# Finding the damping from a contour

Two identical half-spaces of a model polar dielectric face each other across a 10 nm vacuum gap $d$. Local electrodynamics gives the transmission $\mathcal T_{ev}$ of $p$-polarized evanescent waves, which decay in the gap with constant $\kappa$. The phonon damping $\Gamma$ is known in (b), but not in (a).

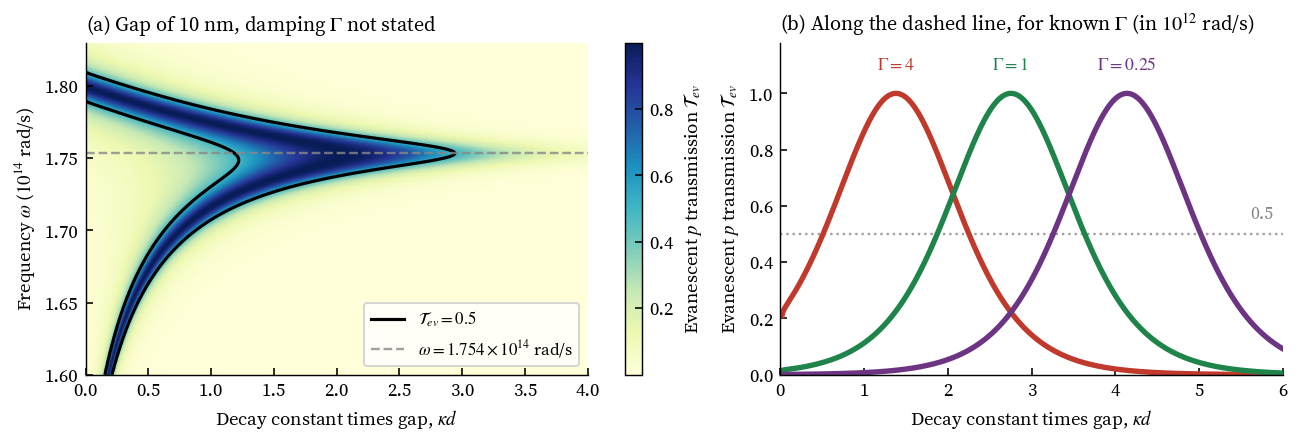

**Examiner:** Which feature in (a) would you use to find $\Gamma$?

**Student:** The right-hand tip of the black contour. It lies on the dashed line, where $\mathcal T_{ev}$ falls through 0.5. In (b), the red and green curves do so at about 2.3 and 3.6.

**Examiner:** And the tip?

**Student:** Midway between them. So $\Gamma$ is midway between 4 and 1, which is 2.5.

**Examiner:** Compare the two steps from peak to peak in (b) with the labels above them.

**Student:** The steps are equal, but each divides $\Gamma$ by four. Half a step must divide it by two. So $\Gamma\approx2\times10^{12}$ rad/s.

**Examiner:** Why does a factor become a shift?

**Student:** On this line the reflection coefficient $r$ is almost purely imaginary, and $|r|\propto1/\Gamma$. Transmission peaks when $|r|e^{-\kappa d}=1$, so at $\kappa d=\ln|r|$. Halving $\Gamma$ moves the whole curve right by $\ln2\approx0.69$.